NRL tight binding: shifted eigenvalues and forces from density-dependent on-site terms

On what the eigenvalue sum leaves out

Take nuclei at positions R_I, a fixed number N_e of electrons, and a self-consistent Kohn–Sham solution of density n without spin polarisation. Level i has eigenvalue ε_i and occupation f_i, with 0 ≤ f_i ≤ 2 and Σ_i f_i = N_e. The total energy is

E = T_s + ∫ n v_ext d³r + E_H + E_xc + E_nn,

the sum of the kinetic, external, Hartree, exchange–correlation and internuclear terms. Taking the expectation value of the Kohn–Sham equation in each orbital and summing with weights f_i gives Σ_i f_i ε_i = T_s + ∫ n (v_ext + v_H + v_xc) d³r. Since ∫ n v_H d³r = 2E_H, eliminating T_s leaves

E = Σ_i f_i ε_i + F[n],   F[n] = E_nn − E_H + E_xc − ∫ n v_xc d³r.   (1)

On why one shift absorbs the remainder

For each structure define V₀ = F[n]/N_e and ε′_i = ε_i + V₀. A constant added to the potential changes no orbital, and the chemical potential moves with the levels, so n and the f_i are unchanged. Then

Σ_i f_i ε′_i = Σ_i f_i ε_i + N_e V₀ = E.   (2)

This is an identity for each structure, with its own V₀. It also fixes the zero of the levels: adding a constant C to every ε_i lowers the remainder E − Σ_i f_i ε_i by N_e C and V₀ by C, so the ε′_i stay where they were.

On where the shift goes in a matrix

Use real atom-centred orbitals μ, ν, orthonormal on each atom, with a symmetric Hamiltonian H and a positive definite overlap S, both smooth in the positions. The levels obey

H u_i = ε_i S u_i,   u_iᵀ S u_i = 1.   (3)

Adding V₀S u_i to both sides shows that H + V₀S has the same eigenvectors and the eigenvalues ε_i + V₀. Each diagonal element gains V₀, and each off-site element gains V₀S_μν. Because V₀ is a function of the structure, the on-site elements must be allowed to depend on the surroundings.

On what is assumed

For one atomic species, the NRL (Naval Research Laboratory) form assigns to atom I the dimensionless density

ρ_I = Σ_{J≠I} φ(r_IJ),   r_IJ = |R_I − R_J|,   (4)

where φ is a decaying exponential times a smooth cutoff. An orbital of angular momentum l on that atom has the on-site element

h_l(ρ_I) = a_l + b_l ρ_I^(2/3) + c_l ρ_I^(4/3) + d_l ρ_I².   (5)

The on-site block is diagonal, and the off-site elements of H and S are two-centre functions of the bond vector. In a periodic cell, sums over neighbours include images, and no atom is in range of its own image.

The premise of the model is that the eigenvalues of these matrices, with one parameter set, represent the ε′_i of all structures considered. From here on ε_i denotes these model eigenvalues, and the energy is E = Σ_i f_i ε_i with no further term.

On why the eigenvectors need no derivative

Let ∂ be the derivative with respect to one nuclear coordinate. Differentiating (3) gives

(∂H − ε_i ∂S − S ∂ε_i) u_i + (H − ε_i S) ∂u_i = 0.

Multiply from the left by u_iᵀ. The last term vanishes because u_iᵀ(H − ε_i S) = 0, and the normalisation leaves

∂ε_i = u_iᵀ(∂H − ε_i ∂S) u_i.   (6)

Within a degenerate set, choose the u_i that diagonalise ∂H − ε_i ∂S. If the members are equally occupied, their sum is a trace and is independent of this choice.

On the occupations

Suppose the f_i are fixed and levels of different occupation do not cross. The force component K = −∂E is then

K = −Σ_i f_i u_iᵀ(∂H − ε_i ∂S) u_i.   (7)

For Fermi occupations at temperature T and chemical potential ε_F, use the free energy

E + k_B T Σ_i [f_i ln(f_i/2) + (2 − f_i) ln(1 − f_i/2)].

Its derivative with respect to f_i is ε_i + k_B T ln[f_i/(2 − f_i)] = ε_F. The changes of occupation therefore contribute ε_F Σ_i ∂f_i = 0, and (7) is minus the derivative of this free energy.

Replacing H by H + VS turns the bracket in (7) into ∂H − ε_i ∂S + S ∂V, which adds −N_e ∂V to the force. For V = V₀ this is −∂F[n], so the shift carries the force of the whole remainder in (1).

On which population appears

Define P_μν = Σ_i f_i u_iμ u_iν and Q_μν = Σ_i f_i ε_i u_iμ u_iν. Since S_μμ = 1 has zero derivative, (7) splits into on-site, hopping and overlap parts:

K = −Σ_μ P_μμ ∂H_μμ − Σ_{μ≠ν} P_μν ∂H_μν + Σ_{μ≠ν} Q_μν ∂S_μν.   (8)

The first sum contains the net population q_Il, the sum of P_μμ over the orbitals l of atom I. The Mulliken gross population of an orbital is Σ_ν P_μν S_νμ. Gross populations add up to N_e by (3), whereas net populations lack the overlap terms. By the chain rule the on-site part is −Σ_I G_I ∂ρ_I, where, for ρ_I > 0,

G_I = Σ_l q_Il dh_l/dρ,   dh_l/dρ = (2/3) b_l ρ_I^(−1/3) + (4/3) c_l ρ_I^(1/3) + 2 d_l ρ_I.   (9)

On the missing pair repulsion

Moving atom I changes its own density and that of each neighbour J. With e_IJ = (R_I − R_J)/r_IJ, both changes contain (dφ/dr) e_IJ, so the on-site force vector on atom I is

K_I(on-site) = −Σ_{J≠I} (G_I + G_J) (dφ/dr) e_IJ.   (10)

A pair energy ½ Σ_{I≠J} U(r_IJ) would give −Σ_{J≠I} (dU/dr) e_IJ. Thus (G_I + G_J) dφ/dr takes the place of dU/dr, and it repels when G_I + G_J > 0. If all G_I equal one constant G, (10) is the force of the pair potential U = 2Gφ. Otherwise the force along a bond depends on other atoms through the densities and populations.

Illustration: a vacancy in a model of bcc Nb

Assume a lattice constant L = 3.3 Å, so that the bond length is r₀ = √3 L/2 and the atomic volume is Ω = L³/2. Assume g = 5 identical, mutually uncoupled orbitals per atom, with g electrons per atom. Like orbitals on neighbouring atoms have hopping t and overlap s, with

t = t₀ exp[−γ(r − r₀)],   s = s₀ exp[−γ(r − r₀)],   φ = (1/8) exp[−κ(r − r₀)].

The cutoff equals 1 around r₀ and removes second and further neighbours. The assumed parameters are t₀ = −0.4 eV, s₀ = 0.05, γ = 2 Å⁻¹, κ = 4.5 Å⁻¹ and a = d = 0.

The cell. Take a cube of edge 2L, holding N = 16 sites, with antiperiodic boundary conditions. Its eight A sites lie at Lα, where α is a triple of zeros and ones. Its eight B sites lie at (L/2)(±1, ±1, ±1), labelled by triples β with 0 for plus and 1 for minus. Each A site neighbours each B site once, and each boundary crossing gives a factor −1. The A–B blocks of H and S are therefore tM and sM, with M_αβ = (−1)^(α·β).

The rows of M are orthogonal and have squared length 8. Site α thus couples to one normalised combination of B sites, with amplitudes M_αβ/√8. With τ = √8 t₀ and σ = √8 s₀ < 1, each such pair obeys

(h_A − ε)(h_B − ε) = (τ − εσ)².   (11)

The perfect crystal. Here ρ = 1 and h_A = h_B = b + c. The eight lower levels ε_p = (b + c + τ)/(1 + σ) are doubly occupied, giving an energy gε_p per atom. Require zero pressure, dε_p/dr = 0, and a bulk modulus B₀ = (g/Ω)(r₀/3)² d²ε_p/dr². The compiled room-temperature values C₁₁ = 246.5 GPa and C₁₂ = 134.5 GPa (Blaschke) give B₀ = (C₁₁ + 2C₁₂)/3 = 171.8 GPa.

Differentiate (1 + √8 s) ε_p = h + √8 t once and twice with respect to the bond length. With p = 2κ/3 and w = σε_p − τ, the conditions become

p(b + 2c) = γw,   p²(b + 4c) = γ²w + 9(1 + σ)ΩB₀/(g r₀²).

They are linear in b and c, and give b = 0.404 eV, c = 0.152 eV and ε_p = −0.5049 eV.

The vacancy. Remove the A atom at the origin and hold the others in place. The seven remaining A atoms keep ρ = 1, so h_A = 0.555 eV. The eight B atoms have ρ = 7/8, so h_B = 0.496 eV.

Equation (11) now holds seven times, with lower root ε = −0.5311 eV. The B combination that has lost its partner stays at h_B, which lies between the two roots. The N − 1 electrons of each orbital copy fill the seven lower levels and put one electron at h_B. The unrelaxed formation energy is

E_v = E(N − 1 atoms) − (1 − 1/N) E(N atoms) = g[(N − 2)ε + h_B − (N − 1)ε_p] = 3.17 eV.

This value belongs to the model and its cell, and lies above the compiled 2.65 eV for Nb (Mehl 1996).

The populations. A lower level has amplitude x on its A site and y on its B combination, with y/x = (h_A − ε)/(εσ − τ) and x² + y² + 2σxy = 1. Summing over occupied levels and orbital copies gives

q_A = 2g x² = 4.26,   q_B = g[(N − 2)y² + 1]/8 = 4.57,

P_αβ = 2g xy M_αβ/√8,   Q_αβ = εP_αβ.

Equation (9) then gives G_A = 2.01 eV and G_B = 2.17 eV.

The force. The seven bonds of a B atom carry equal forces, and the eight bond directions of the perfect lattice sum to zero. The force toward the vacancy therefore equals the repulsive force of one bond. From (8) and (10), its parts are

on-site: κ(G_A + G_B)/8 = 2.347 eV/Å,

hopping: gγ xy τ/2 = -2.477 eV/Å,

overlap: −gγ xy εσ/2 = 0.164 eV/Å.

Their sum is 0.0343 eV/Å, directed toward the vacancy. Moving one B atom by ±0.0001 Å along this line, solving (3) for all N − 1 atoms and taking the central difference of −E gives 0.0343 eV/Å.

In the perfect crystal, where q = g/(1 + σ), a bond of the same length carries the smaller on-site force 2.322 eV/Å; a pair potential would give the same force in both structures. At the vacancy, dropping the overlap part would reverse the model's force. Using gross populations in (9) would add 0.309 eV/Å, which is more than the force itself.

The split (8) calls for net populations and an overlap part, and the figure shows what each error does to the force on a B atom as $s_0$ varies, with L, g, t₀, γ and κ fixed and b and c refitted at each point to zero pressure and B₀ = 171.8 GPa. The three curves meet at $s_0 = 0$, where the overlap part vanishes and net and gross populations coincide. As the overlap grows, the full force stays small and directed toward the vacancy while the other two move away on opposite sides, reaching −0.13 eV/Å without the overlap part and 0.34 eV/Å with gross populations at the assumed $s_0$ = 0.05.

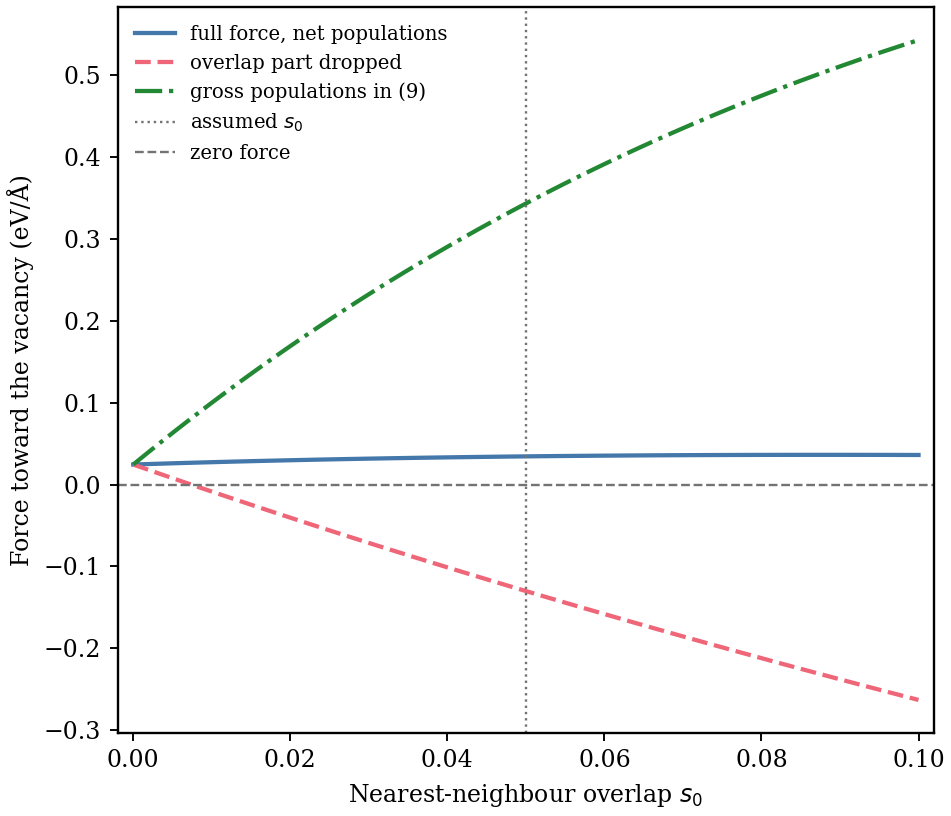

